A honeycomb sheet, described by a classical force field with graphene-like parameters, is bent in two ways. Rolled into a tube, it has uniform curvature $1/R$, with $R$ the nominal radius. Given a very weak ripple, it stays almost flat. In both cases $u$ is the bending energy per flat area, and $2u/\langle\kappa^2\rangle$ is the apparent rigidity, where $\kappa$ is the curvature.

Each tube was calculated twice: rigidly rolled, and with its atoms relaxed. The lines use tube data alone.

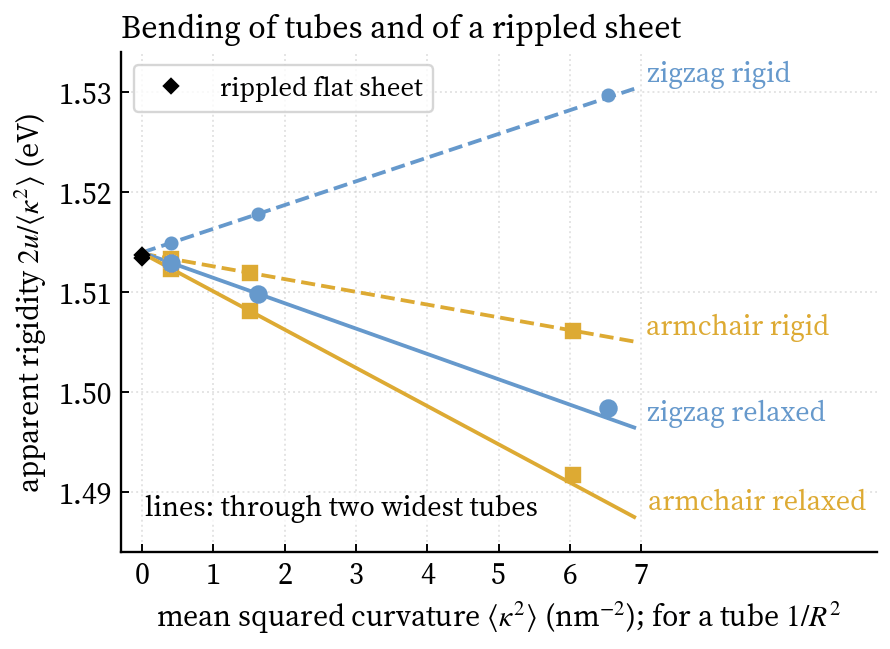

Let $\Delta u$ be the energy per area that relaxation saves. Which leading dependence on radius fits both the tube points and their connection to the ripple result?

**A.** $\Delta u\propto R^{-2}$  
**B.** $\Delta u\propto R^{-3}$  
**C.** $\Delta u\propto R^{-4}$  
**D.** $\Delta u\propto R^{-6}$

**Answer: C.** Compare the vertical gap between the two blue circles near 6.5 nm⁻² with the gap near 1.6 nm⁻². The radius doubles and the gap shrinks about fourfold. Since the gap equals $2R^2\Delta u$, the saving itself falls as $R^{-4}$.

The reason is symmetry. In-plane strain is the same for upward and downward bending, so it responds as $\kappa^2$, and the energy it releases goes as $\kappa^4$. Relaxation therefore changes the slopes but leaves the wide-tube limit alone. Even rigidly rolled tubes lead to the rigidity found from ripples.

**Why the others fail**

- **A** would keep the gap constant. Solid and dashed lines would reach the left axis at different heights, and one ripple value could not match both. This can happen in layers where an internal atomic shift couples linearly to curvature.
- **B** also gives a common limit, so the diamonds cannot exclude it. The gap does: it would only halve when the radius doubles.
- **D** gives a common limit too, but the gap would shrink sixteenfold over the same step.